\section{The rate spectrum behind a square-root stretched exponential}

A threshold-voltage shift that recovers as
\begin{equation}
S(t)=\exp\!\left[-\left(\frac{t}{\tau}\right)^{1/2}\right],\qquad t\ge 0,\quad \tau>0,
\label{eq:law}
\end{equation}
can be written as a superposition of simple exponentials. This section derives the distribution of rates in that superposition, proves that it is unique, and finds its peak and its mean.

\subsection{Premises and conventions}

The shift is produced by charged defects. Four premises define the model.

\begin{enumerate}
\item At $t=0$ every defect that contributes to the shift is charged. Defect $i$ contributes $\eta_i$ to the shift while it is charged and nothing afterwards. All $\eta_i$ have the same sign.
\item Each defect loses its charge in a first-order process with a rate $k_i\ge 0$ that is finite and constant in time.
\item The defects are independent: $k_i$ does not depend on the charge state of the other defects.
\item A discharged defect is not charged again during the recovery.
\end{enumerate}

Let $P_i(t)$ be the probability that defect $i$ is still charged. Premises 1 to 4 give
\begin{equation}
\frac{dP_i}{dt}=-k_iP_i,\qquad P_i(0)=1,\qquad\text{so}\qquad P_i(t)=e^{-k_it}.
\end{equation}
The expected shift, divided by its initial value, is therefore
\begin{equation}
S(t)=\frac{\sum_i\eta_i e^{-k_it}}{\sum_i\eta_i}.
\label{eq:sum}
\end{equation}
The weights $\eta_i/\sum_j\eta_j$ are non-negative and add up to 1. For an ensemble of devices the rates may be distributed continuously. The general form of \eqref{eq:sum} is then an integral over a probability measure $\mu$ on $[0,\infty)$. If this measure has a density $p(k)$,
\begin{equation}
S(t)=\int_0^\infty p(k)\,e^{-kt}\,dk,\qquad p(k)\ge 0,\qquad \int_0^\infty p(k)\,dk=1.
\label{eq:laplace}
\end{equation}
Here $p(k)\,dk$ is the fraction of the initial shift carried by defects with rates between $k$ and $k+dk$. It equals the fraction of defects when all $\eta_i$ are equal. The density $p$ has the dimension of time.

Dimensionless variables remove $\tau$ from the algebra:
\begin{equation}
x=k\tau,\qquad \theta=\frac{t}{\tau},\qquad p(k)=\tau f(k\tau).
\label{eq:scaled}
\end{equation}
The last relation follows from $p(k)\,dk=f(x)\,dx$. The problem is to find $f\ge 0$ with
\begin{equation}
\int_0^\infty f(x)\,e^{-\theta x}\,dx=e^{-\sqrt{\theta}},\qquad \theta\ge 0.
\label{eq:problem}
\end{equation}

\subsection{Finding a candidate}

Write $S(\theta)=e^{-\sqrt\theta}$. For $\theta>0$ its derivatives are
\begin{equation}
S'=-\frac{1}{2\sqrt\theta}\,S,\qquad
S''=\left(\frac{1}{4\theta}+\frac{1}{4\theta^{3/2}}\right)S .
\end{equation}
Multiplying $S''$ by $4\theta$ and adding $2S'$ cancels the terms in $\theta^{-1/2}$, which leaves
\begin{equation}
4\theta S''+2S'-S=0.
\label{eq:ode}
\end{equation}

Now insert the integral \eqref{eq:problem}. Differentiation under the integral is permitted for $\theta>0$, because $x^ne^{-\theta x}$ is bounded uniformly on every interval $\theta\ge\theta_{\min}>0$ and $f$ is integrable. Each derivative with respect to $\theta$ brings down a factor $-x$. The factor $\theta$ in the first term is removed by integration by parts:
\begin{equation}
\int_0^\infty \theta e^{-\theta x}x^2f\,dx
=-\Big[x^2f\,e^{-\theta x}\Big]_0^\infty+\int_0^\infty e^{-\theta x}\,\frac{d}{dx}\left(x^2f\right)dx .
\end{equation}
Assume for the moment that $f$ is differentiable and that the boundary term vanishes. Equation \eqref{eq:ode} becomes
\begin{equation}
\int_0^\infty e^{-\theta x}\left[4\frac{d}{dx}\left(x^2f\right)-2xf-f\right]dx=0 .
\end{equation}
This is satisfied if the bracket is zero. Expanding the derivative gives $4x^2f'+6xf-f=0$, or
\begin{equation}
\frac{f'}{f}=-\frac{3}{2x}+\frac{1}{4x^2}.
\label{eq:logder}
\end{equation}
Integration yields
\begin{equation}
f(x)=C\,x^{-3/2}\exp\!\left(-\frac{1}{4x}\right).
\end{equation}
For this function $x^2f\,e^{-\theta x}$ does vanish at both limits when $\theta>0$, as was assumed.

The constant $C$ follows from normalisation. Put $x=1/(4u^2)$ with $u>0$. Then $x^{-3/2}=8u^3$ and $|dx|=du/(2u^3)$, so that $x^{-3/2}|dx|=4\,du$ and
\begin{equation}
\int_0^\infty x^{-3/2}e^{-1/(4x)}\,dx=4\int_0^\infty e^{-u^2}\,du=2\sqrt\pi .
\end{equation}
Hence $C=1/(2\sqrt\pi)$, and the candidate is
\begin{equation}
f(x)=\frac{1}{2\sqrt\pi\,x^{3/2}}\exp\!\left(-\frac{1}{4x}\right).
\label{eq:f}
\end{equation}

\subsection{Proof that the candidate gives the decay}

The derivation so far shows that the transform of $f$ obeys the same second-order equation as $e^{-\sqrt\theta}$. To prove that the two functions agree, evaluate the integral directly. It is useful to keep a finite upper limit $X$ and define
\begin{equation}
\Phi(X,\theta)=\int_0^X f(x)\,e^{-\theta x}\,dx .
\end{equation}
This is the part of the initial shift that is still present at time $\theta$ and is carried by defects with scaled rates below $X$.

The substitution $x=1/(4u^2)$ turns it into
\begin{equation}
\Phi(X,\theta)=\frac{2}{\sqrt\pi}\int_U^\infty \exp\!\left(-u^2-\frac{b^2}{u^2}\right)du,
\qquad U=\frac{1}{2\sqrt X},\quad b=\frac{\sqrt\theta}{2}.
\label{eq:phiu}
\end{equation}
Consider the function
\begin{equation}
G(u)=\frac12\left[e^{-2b}\,\mathrm{erfc}\!\left(u-\frac bu\right)+e^{2b}\,\mathrm{erfc}\!\left(u+\frac bu\right)\right],
\end{equation}
where $\mathrm{erfc}(z)=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$. Its derivative is
\begin{equation}
G'(u)=-\frac{1}{\sqrt\pi}\left[e^{-2b-(u-b/u)^2}\left(1+\frac{b}{u^2}\right)+e^{2b-(u+b/u)^2}\left(1-\frac{b}{u^2}\right)\right].
\end{equation}
Since $(u\mp b/u)^2=u^2+b^2/u^2\mp 2b$, both exponentials equal $\exp(-u^2-b^2/u^2)$. The terms in $b/u^2$ cancel, and
\begin{equation}
G'(u)=-\frac{2}{\sqrt\pi}\exp\!\left(-u^2-\frac{b^2}{u^2}\right).
\end{equation}
Because $G(u)\to 0$ for $u\to\infty$, the integral \eqref{eq:phiu} equals $G(U)$. With $b/U=\sqrt{\theta X}$ this reads
\begin{equation}
\Phi(X,\theta)=\frac12\left[e^{-\sqrt\theta}\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt X}-\sqrt{\theta X}\right)
+e^{\sqrt\theta}\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt X}+\sqrt{\theta X}\right)\right].
\label{eq:phi}
\end{equation}

Let $X\to\infty$ at fixed $\theta>0$. The first complementary error function tends to 2 and the second to 0, so
\begin{equation}
\int_0^\infty f(x)\,e^{-\theta x}\,dx=e^{-\sqrt\theta}.
\end{equation}
At $\theta=0$ the same statement is the normalisation of $f$. This proves \eqref{eq:problem}. Returning to dimensional variables with \eqref{eq:scaled},
\begin{equation}
\boxed{\,p(k)=\frac{1}{2\sqrt{\pi\tau}\,k^{3/2}}\exp\!\left(-\frac{1}{4k\tau}\right)\,}
\label{eq:p}
\end{equation}

Setting $\theta=0$ in \eqref{eq:phi} gives the cumulative distribution as well. The fraction of the initial shift carried by rates below $k$ is
\begin{equation}
F(k)=\mathrm{erfc}\!\left(\frac{1}{2\sqrt{k\tau}}\right).
\label{eq:cdf}
\end{equation}

\subsection{Uniqueness}

Suppose that two probability measures $\mu$ and $\nu$ on the scaled rates $x\in[0,\infty)$ both produce $e^{-\sqrt\theta}$. They may be continuous, discrete or mixed. Introduce $w=e^{-x}$, which maps $[0,\infty)$ one-to-one onto $(0,1]$. At the integer times $\theta=n=0,1,2,\dots$ the two decays agree, which means
\begin{equation}
\int w^n\,d\mu=\int w^n\,d\nu .
\end{equation}
By linearity the integrals of every polynomial in $w$ agree. Let $g$ be any continuous function on $[0,1]$ and let $\varepsilon>0$. The Weierstrass approximation theorem supplies a polynomial $Q$ with $|g(w)-Q(w)|\le\varepsilon$ on $[0,1]$. Since both measures have total weight 1,
\begin{equation}
\left|\int g\,d\mu-\int g\,d\nu\right|
\le\int|g-Q|\,d\mu+\int|g-Q|\,d\nu\le 2\varepsilon .
\end{equation}
As $\varepsilon$ is arbitrary, the integrals of all continuous functions agree. A finite Borel measure on $[0,1]$ is determined by these integrals, by the Riesz representation theorem, so $\mu=\nu$. The density \eqref{eq:p} is thus unique up to changes on a set of measure zero, which do not alter any integral.

Two consequences follow. First, no finite set of discrete rates reproduces \eqref{eq:law} at all times, since its measure differs from the continuous one. Secondly, uniqueness is a statement within the premises. The decay also satisfies
\begin{equation}
\frac{dS}{dt}=-\frac{1}{2\sqrt{\tau t}}\,S,\qquad t>0,
\label{eq:hazard}
\end{equation}
so identical defects that share the time-dependent rate $1/(2\sqrt{\tau t})$ would give the same curve. The curve alone therefore does not establish that the rates are constant and distributed.

\subsection{Position of the peak}

Equation \eqref{eq:logder} gives the logarithmic slope of $f$. It can be written as
\begin{equation}
\frac{f'}{f}=\frac{1-6x}{4x^2},
\end{equation}
which is positive for $x<1/6$ and negative for $x>1/6$. The density in $k$ has a single maximum at
\begin{equation}
k_{\mathrm p}=\frac{1}{6\tau}.
\label{eq:peak}
\end{equation}

The position of a maximum depends on the variable in which the density is expressed. Per unit of $\ln k$ the density is $k\,p(k)=x f(x)$, whose logarithmic slope is
\begin{equation}
\frac{d}{dx}\ln(xf)=\frac{1-2x}{4x^2}.
\end{equation}
On a logarithmic rate axis the maximum lies at $k=1/(2\tau)$. For the time constant $T=1/k$ the density is
\begin{equation}
q(T)=\frac{p(1/T)}{T^2}=\frac{1}{2\sqrt{\pi\tau T}}\,e^{-T/(4\tau)},
\end{equation}
which decreases monotonically and has no interior maximum. Its mean is finite:
\begin{equation}
\langle T\rangle=\int_0^\infty T\,q(T)\,dT
=\frac{\Gamma(3/2)\,(4\tau)^{3/2}}{2\sqrt{\pi\tau}}=2\tau .
\label{eq:meanT}
\end{equation}

\subsection{The mean rate is infinite}

Consider the contribution to the mean from scaled rates below $X$. Integration by parts gives
\begin{align}
M(X)&=\int_0^X x f(x)\,dx=\frac{1}{2\sqrt\pi}\int_0^X x^{-1/2}e^{-1/(4x)}\,dx\notag\\
&=\sqrt{\frac X\pi}\,e^{-1/(4X)}-\frac{1}{4\sqrt\pi}\int_0^X x^{-3/2}e^{-1/(4x)}\,dx\notag\\
&=\sqrt{\frac X\pi}\,e^{-1/(4X)}-\frac12\,\mathrm{erfc}\!\left(\frac{1}{2\sqrt X}\right).
\label{eq:M}
\end{align}
The last term stays between $-1/2$ and 0, while the first grows without bound as $\sqrt{X/\pi}$. Hence $\langle k\rangle=\lim_{X\to\infty}M(X)/\tau=\infty$.

The decay shows the same divergence at short times. For $t>0$, differentiation of \eqref{eq:laplace} and comparison with \eqref{eq:hazard} give
\begin{equation}
\langle k\rangle_t\equiv\frac{\int_0^\infty k\,p(k)\,e^{-kt}\,dk}{\int_0^\infty p(k)\,e^{-kt}\,dk}
=-\frac{1}{S}\frac{dS}{dt}=\frac{1}{2\sqrt{\tau t}} .
\label{eq:kt}
\end{equation}
This is the mean rate of the defects that are still charged at time $t$, weighted by their contributions to the shift. It is finite for every $t>0$ and diverges as $t\to 0$. A spectrum bounded by some $k_{\max}$ would have $\langle k\rangle_t\le k_{\max}$ at all times. It would therefore violate \eqref{eq:kt} for $t<1/(4\tau k_{\max}^2)$.

\subsection{Numerical illustration: recovery of an IGZO transistor in the dark}

Take a model indium gallium zinc oxide (IGZO) thin-film transistor that recovers in the dark according to \eqref{eq:law} with $\tau=$ 1000 s. The four premises are assumed to hold for its defects. How does the slow part of the spectrum, defined by $k<k_{\mathrm p}$, contribute to the shift that remains at $t_1=$ 10000 s?

By \eqref{eq:peak} the spectrum peaks at $k_{\mathrm p}=$ 1.67 × 10⁻⁴ s$^{-1}$. Setting $F=1/2$ in \eqref{eq:cdf} gives a median rate of 0.00110 s$^{-1}$, which is larger than the peak rate. The slow part has $X=1/6$, and \eqref{eq:cdf} assigns it the fraction $\mathrm{erfc}(\sqrt6/2)=$ 0.0833 of the initial shift.

At $t_1$ the scaled time is $\theta=$ 10. The total remaining fraction is $e^{-\sqrt\theta}=$ 0.0423. Equation \eqref{eq:phi} with $X=1/6$ gives 0.0272 for the part carried by the slow defects. Their share of the remaining shift is the ratio of these two numbers, 0.642. A group that carries less than a tenth of the initial shift thus carries more than half of what is left at $t_1$.

Which rates carry the shift at the start of the recovery, and which carry what is left at $t_1$? The figure shows the density per unit of $\ln k$, $k\,p(k)\,e^{-kt}/S(t)$, at $t=0$ and at $t_1=$ 10000 s for $\tau=$ 1000 s; each curve is normalised to the shift present at its time, and the vertical line at $k_{\mathrm p}$ bounds the slow part. The maximum moves from above $k_{\mathrm p}$ to below it, and the area to the left of the line grows from 0.0833 to 0.642.

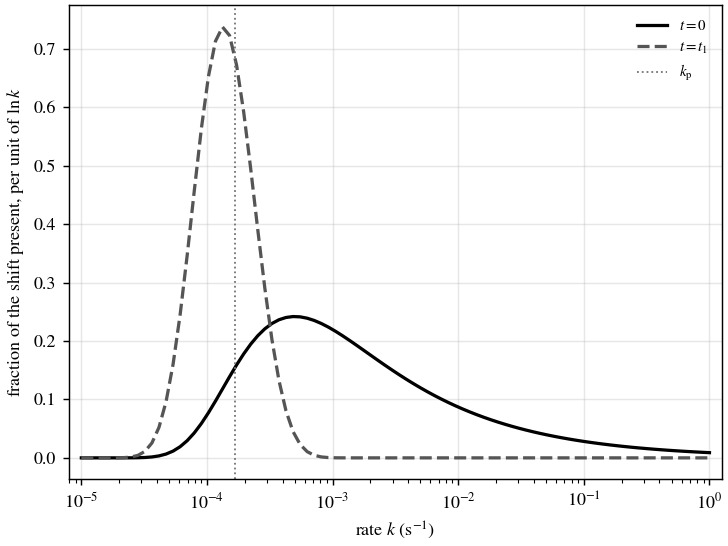

The mean rate of the surviving defects follows from \eqref{eq:kt}. It falls from 0.0158 s$^{-1}$ at $t=$ 1 s to 1.58 × 10⁻⁴ s$^{-1}$ at $t_1$, as the fast defects discharge first and leave the slow ones behind.